\subsection*{Premises and conventions}

SI units are used. Two perfectly conducting plane mirrors occupy $z=0$ and $z=L$, with vacuum between them. An atom at height $z$ has an excited state $|e\rangle$ and a lower state $|g\rangle$, separated by $\hbar\omega_0$. Define
\begin{equation}
k_0=\frac{\omega_0}{c},\qquad \lambda=\frac{2\pi}{k_0},\qquad \mathbf d=\langle g|\hat{\mathbf d}|e\rangle .
\end{equation}
The derivation rests on these premises.
\begin{enumerate}
\item The atom is a point dipole coupled to the transverse field by $-\hat{\mathbf d}\cdot\hat{\mathbf E}$.
\item The field starts in its vacuum state, and $|e\rangle$ decays to $|g\rangle$ alone.
\item The coupling is weak enough for Fermi's golden rule: the mode density is smooth over the linewidth. For a dipole parallel to the mirrors, $\omega_0$ therefore lies away from any frequency at which a contributing term of the rate jumps.
\item Level shifts caused by the mirrors are included in $\omega_0$. The free-space rate $\gamma$ refers to the same $\omega_0$ and $\mathbf d$.
\end{enumerate}
The rates sought are $\Gamma_\parallel$ for $\mathbf d$ parallel to the mirror planes and $\Gamma_\perp$ for $\mathbf d$ along the normal $\hat{\mathbf z}$.

\subsection*{Step 1: modes between the mirrors}

Take periodic boundary conditions over a large area $A$ in the plane, with in-plane position $\boldsymbol\rho$ and wavevector $\boldsymbol\kappa=\kappa\hat{\boldsymbol\kappa}$. A mode function $\mathbf u$ obeys the Helmholtz equation and $\nabla\cdot\mathbf u=0$, and its tangential part vanishes on the mirrors. The tangential part therefore has a sine series in $z$. On a mirror the in-plane divergence of the tangential part is zero, so $\nabla\cdot\mathbf u=0$ gives $\partial_z u_z=0$ there, and $u_z$ has a cosine series. The allowed wavenumbers and frequencies are
\begin{equation}
k_n=\frac{n\pi}{L},\qquad K=\sqrt{\kappa^2+k_n^2},\qquad \omega=cK .
\end{equation}

For $n\ge1$ and given $\boldsymbol\kappa\neq0$, three vector components are subject to one divergence condition, which leaves two modes:
\begin{equation}
\mathbf u^{\rm TE}=\sqrt{\frac{2}{AL}}\,(\hat{\mathbf z}\times\hat{\boldsymbol\kappa})\sin(k_nz)\,e^{i\boldsymbol\kappa\cdot\boldsymbol\rho},
\end{equation}
\begin{equation}
\mathbf u^{\rm TM}=\sqrt{\frac{2}{AL}}\left[\frac{\kappa}{K}\hat{\mathbf z}\cos(k_nz)-i\frac{k_n}{K}\hat{\boldsymbol\kappa}\sin(k_nz)\right]e^{i\boldsymbol\kappa\cdot\boldsymbol\rho}.
\end{equation}
The TE mode is divergence-free because its direction is normal to $\boldsymbol\kappa$ and to $\hat{\mathbf z}$. For the TM mode, the $z$ derivative contributes $-(\kappa k_n/K)\sin(k_nz)$ and the in-plane derivative contributes $i\kappa(-ik_n/K)\sin(k_nz)=+(\kappa k_n/K)\sin(k_nz)$, and these cancel.

For $n=0$ the sines vanish and one mode remains:
\begin{equation}
\mathbf u^{(0)}=\frac{1}{\sqrt{AL}}\,\hat{\mathbf z}\,e^{i\boldsymbol\kappa\cdot\boldsymbol\rho}.
\end{equation}
Since $\int_0^L\sin^2(k_nz)\,dz=\int_0^L\cos^2(k_nz)\,dz=L/2$ for $n\ge1$, and $\kappa^2+k_n^2=K^2$, each mode satisfies $\int|\mathbf u|^2dV=1$. The isolated points $\boldsymbol\kappa=0$ have zero weight in the integrals over $\boldsymbol\kappa$ below.

\subsection*{Step 2: golden rule}

With orthonormal modes labelled $s$, the electric field operator is
\begin{equation}
\hat{\mathbf E}(\mathbf r)=i\sum_s\sqrt{\frac{\hbar\omega_s}{2\varepsilon_0}}\left[\hat a_s\mathbf u_s(\mathbf r)-\hat a_s^\dagger\mathbf u_s^*(\mathbf r)\right].
\end{equation}
The matrix element for emission of one photon into mode $s$ is
\begin{equation}
\langle g,1_s|-\hat{\mathbf d}\cdot\hat{\mathbf E}|e,0\rangle=i\sqrt{\frac{\hbar\omega_s}{2\varepsilon_0}}\;\mathbf d\cdot\mathbf u_s^*(\mathbf r).
\end{equation}
Insert its squared modulus in the golden rule and use $\delta(\hbar\omega_s-\hbar\omega_0)=\delta(\omega_s-\omega_0)/\hbar$:
\begin{equation}
\Gamma=\frac{\pi\omega_0}{\varepsilon_0\hbar}\sum_s|\mathbf d\cdot\mathbf u_s^*(\mathbf r)|^2\,\delta(\omega_s-\omega_0).
\end{equation}

\subsection*{Step 3: free-space reference}

In a large volume $V$ the modes are plane waves of squared amplitude $1/V$ with two transverse polarisations. The polarisation sum is $|\mathbf d|^2-|\mathbf d\cdot\hat{\mathbf k}|^2$, whose average over directions is $\tfrac23|\mathbf d|^2$. The number of wavevectors per unit angular frequency is
\begin{equation}
\frac{V}{(2\pi)^3}\,4\pi k_0^2\,\frac{dk}{d\omega}=\frac{V\omega_0^2}{2\pi^2c^3}.
\end{equation}
Hence
\begin{equation}
\gamma=\frac{\pi\omega_0}{\varepsilon_0\hbar}\cdot\frac23|\mathbf d|^2\cdot\frac{\omega_0^2}{2\pi^2c^3}
=\frac{|\mathbf d|^2\omega_0^3}{3\pi\varepsilon_0\hbar c^3}.
\end{equation}

\subsection*{Step 4: resonant modes between the mirrors}

Replace $\sum_{\boldsymbol\kappa}$ by $A/(2\pi)^2\int d^2\kappa$. At fixed $n$, $\omega^2=c^2(\kappa^2+k_n^2)$ gives $\kappa\,d\kappa=\omega\,d\omega/c^2$. With angle brackets for the average over the direction of $\boldsymbol\kappa$, any function $f$ obeys
\begin{equation}
\frac{A}{(2\pi)^2}\int d^2\kappa\,f(\boldsymbol\kappa)\,\delta(\omega-\omega_0)=
\begin{cases}
\dfrac{A\omega_0}{2\pi c^2}\,\langle f\rangle_{K=k_0}, & k_n<k_0,\\
0, & k_n>k_0.
\end{cases}
\end{equation}
The prefactor does not depend on $n$. Each open value of $n$ therefore has the same density of wavevectors, and differences between the terms come from the mode functions. The condition $k_n<k_0$ reads $n<2L/\lambda$, so away from thresholds the highest open index is
\begin{equation}
M=\left\lfloor\frac{2L}{\lambda}\right\rfloor .
\end{equation}
On resonance set
\begin{equation}
q_n=\frac{k_n}{k_0}=\frac{n\lambda}{2L},\qquad \frac{\kappa^2}{k_0^2}=1-q_n^2 .
\end{equation}

\subsection*{Step 5: dipole parallel to the mirrors}

The $n=0$ mode points along $\hat{\mathbf z}$ and does not couple. For an in-plane vector $\mathbf d$, real or complex, the average over the direction of $\boldsymbol\kappa$ gives
\begin{equation}
\langle|\mathbf d\cdot\hat{\boldsymbol\kappa}|^2\rangle=\langle|\mathbf d\cdot(\hat{\mathbf z}\times\hat{\boldsymbol\kappa})|^2\rangle=\tfrac12|\mathbf d|^2,
\end{equation}
because $\cos^2\varphi$ and $\sin^2\varphi$ average to $\tfrac12$ and the cross term $\sin\varphi\cos\varphi$ averages to zero. The TE and TM modes of index $n$ together contribute
\begin{equation}
\langle|\mathbf d\cdot\mathbf u^{\rm TE*}|^2+|\mathbf d\cdot\mathbf u^{\rm TM*}|^2\rangle=\frac{|\mathbf d|^2}{AL}\,(1+q_n^2)\sin^2(k_nz).
\end{equation}
Combining this with the golden rule and the mode density of Step 4,
\begin{equation}
\Gamma_\parallel=\frac{|\mathbf d|^2\omega_0^2}{2\varepsilon_0\hbar c^2L}\sum_{n=1}^{M}(1+q_n^2)\sin^2(k_nz).
\end{equation}
Division of the prefactor by $\gamma$ gives $3\pi c/(2\omega_0L)=3\lambda/(4L)$, so that
\begin{equation}
\boxed{\frac{\Gamma_\parallel}{\gamma}=\frac{3\lambda}{4L}\sum_{n=1}^{M}\left[1+\left(\frac{n\lambda}{2L}\right)^2\right]\sin^2\frac{n\pi z}{L}}
\end{equation}
For $L<\lambda/2$ we have $M=0$. The sum is empty and $\Gamma_\parallel=0$: no resonant mode has an electric field parallel to the mirrors.

Just below and just above the spacing at which $n=3$ opens, the parallel rate has different profiles between the mirrors, plotted here against $z/L$ for $L/\lambda=1.45$ and $L/\lambda=1.55$. The added term turns the local minimum at the midplane into a local maximum, and $\Gamma_\parallel/\gamma$ there rises from 0.579 to 1.47. At $z=L/3$ and $z=2L/3$, where $\sin(3\pi z/L)=0$, the new term gives nothing and the rate is slightly lower at the larger spacing.

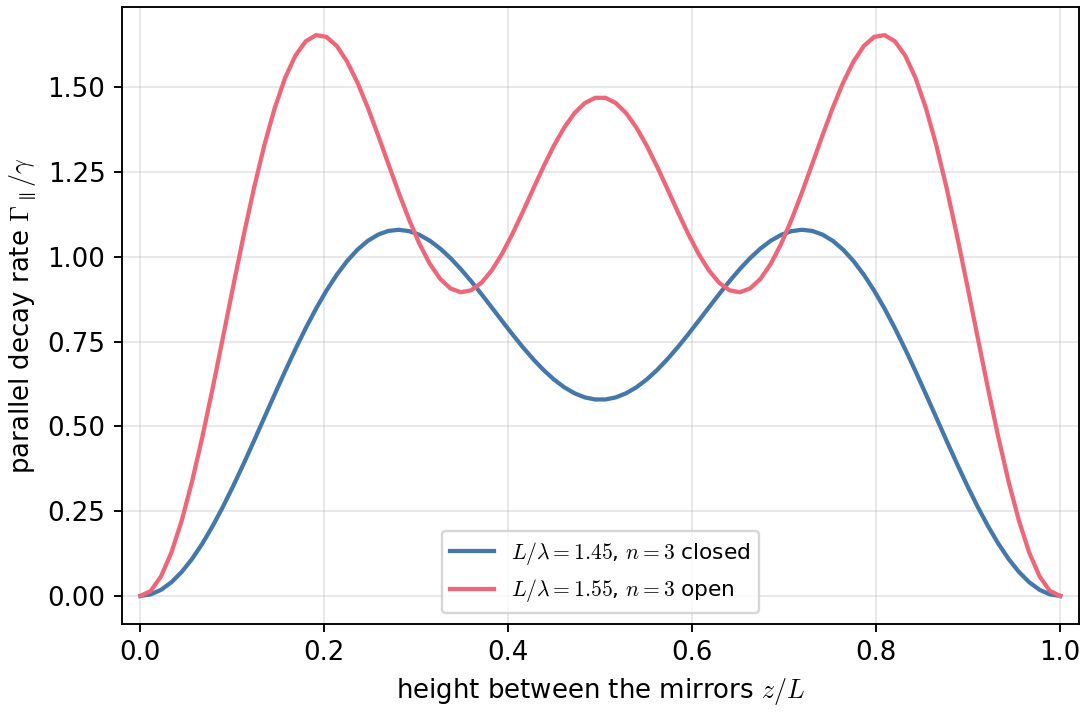

\subsection*{Step 6: dipole normal to the mirrors}

The TE modes have no $z$ component. The $n=0$ mode contributes $|\mathbf d|^2/(AL)$, and each TM mode with $n\ge1$ contributes
\begin{equation}
|\mathbf d\cdot\mathbf u^{\rm TM*}|^2=\frac{2|\mathbf d|^2}{AL}\,(1-q_n^2)\cos^2(k_nz).
\end{equation}
The remaining factors are those of Step 5, hence
\begin{equation}
\boxed{\frac{\Gamma_\perp}{\gamma}=\frac{3\lambda}{4L}\left\{1+2\sum_{n=1}^{M}\left[1-\left(\frac{n\lambda}{2L}\right)^2\right]\cos^2\frac{n\pi z}{L}\right\}}
\end{equation}
The $n=0$ mode is open at every spacing, so $\Gamma_\perp$ does not vanish. A term that opens at $q_n=1$ enters with weight zero, so $\Gamma_\perp$ is continuous in $L$.

\subsection*{Step 7: atom at the midplane}

Put $z=L/2$ and $\ell=L/\lambda$. Then $\sin^2(n\pi/2)$ is 1 for odd $n$ and 0 for even $n$, while $\cos^2(n\pi/2)$ is the reverse. The number of odd $n\ge1$ with $n\le2\ell$ is $N=\lfloor\ell+\tfrac12\rfloor$, and the number of even $n\ge2$ is $P=\lfloor\ell\rfloor$. With
\begin{equation}
\sum_{j=1}^{N}(2j-1)^2=\frac{N(4N^2-1)}{3},\qquad \sum_{j=1}^{P}(2j)^2=\frac{2P(P+1)(2P+1)}{3},
\end{equation}
the two rates become
\begin{equation}
\frac{\Gamma_\parallel}{\gamma}=\frac{3}{4\ell}\left[N+\frac{N(4N^2-1)}{12\ell^2}\right],
\end{equation}
\begin{equation}
\frac{\Gamma_\perp}{\gamma}=\frac{3}{4\ell}\left[1+2P-\frac{P(P+1)(2P+1)}{3\ell^2}\right].
\end{equation}

Three consequences follow.
\begin{itemize}
\item \emph{Free-space limit.} As $\ell\to\infty$, $N/\ell\to1$ and $P/\ell\to1$. The ratios tend to $\tfrac34(1+\tfrac13)=1$ and $\tfrac34(2-\tfrac23)=1$, as required.
\item \emph{Parallel jumps.} When an odd $n$ opens at $\ell=n/2$, its bracket $1+q_n^2$ equals 2, and $\Gamma_\parallel/\gamma$ jumps upward by $3/(2\ell)$. At $L=\lambda/2$ it jumps from 0 to 3.
\item \emph{Normal dipole at small spacing.} For $\ell<1$, $P=0$ and $\Gamma_\perp/\gamma=3/(4\ell)$. Emission is enhanced for $\ell<\tfrac34$ and inhibited for $\tfrac34<\ell<1$.
\end{itemize}
At integer $\ell$ an even $n$ is at threshold. Its parallel term vanishes through $\sin^2(n\pi/2)=0$ and its normal term through $1-q_n^2=0$, so both formulas may be used there.

\subsection*{Numerical illustration}

A sodium Rydberg atom at the midplane is modelled as a two-level emitter with an assumed transition wavelength $\lambda=2$ mm and an assumed free-space rate $\gamma=200\ \mathrm{s^{-1}}$. With the quantisation axis along $\hat{\mathbf z}$, a transition with $\Delta m=\pm1$ has its dipole in the mirror plane, and one with $\Delta m=0$ has its dipole along the normal. The same $\lambda$ and $\gamma$ are assumed for both cases. The midplane formulas give the following values for $L$ from $\lambda/4$ to $3\lambda$.

\begin{center}
\begin{tabular}{cccc}
\hline
$L/\lambda$ & $L$ (mm) & $\Gamma_\parallel/\gamma$ & $\Gamma_\perp/\gamma$\\
\hline
0.25 & 0.50 & 0 & 3.000\\
0.45 & 0.90 & 0 & 1.667\\
0.55 & 1.10 & 2.491 & 1.364\\
1 & 2.00 & 0.938 & 0.750\\
1.45 & 2.90 & 0.579 & 1.060\\
1.55 & 3.10 & 1.471 & 1.049\\
2 & 4.00 & 0.984 & 0.938\\
2.45 & 4.90 & 0.740 & 1.021\\
2.55 & 5.10 & 1.278 & 1.018\\
3 & 6.00 & 0.993 & 0.972\\
\hline
\end{tabular}
\end{center}

When the spacing grows from 0.90 mm to 1.10 mm, the parallel dipole passes from complete inhibition to $\Gamma_\parallel=498\ \mathrm{s^{-1}}$, which exceeds the free-space rate. At the smallest spacing in the table the normal dipole emits at $\Gamma_\perp=600\ \mathrm{s^{-1}}$, three times the free-space rate, while the parallel dipole does not emit.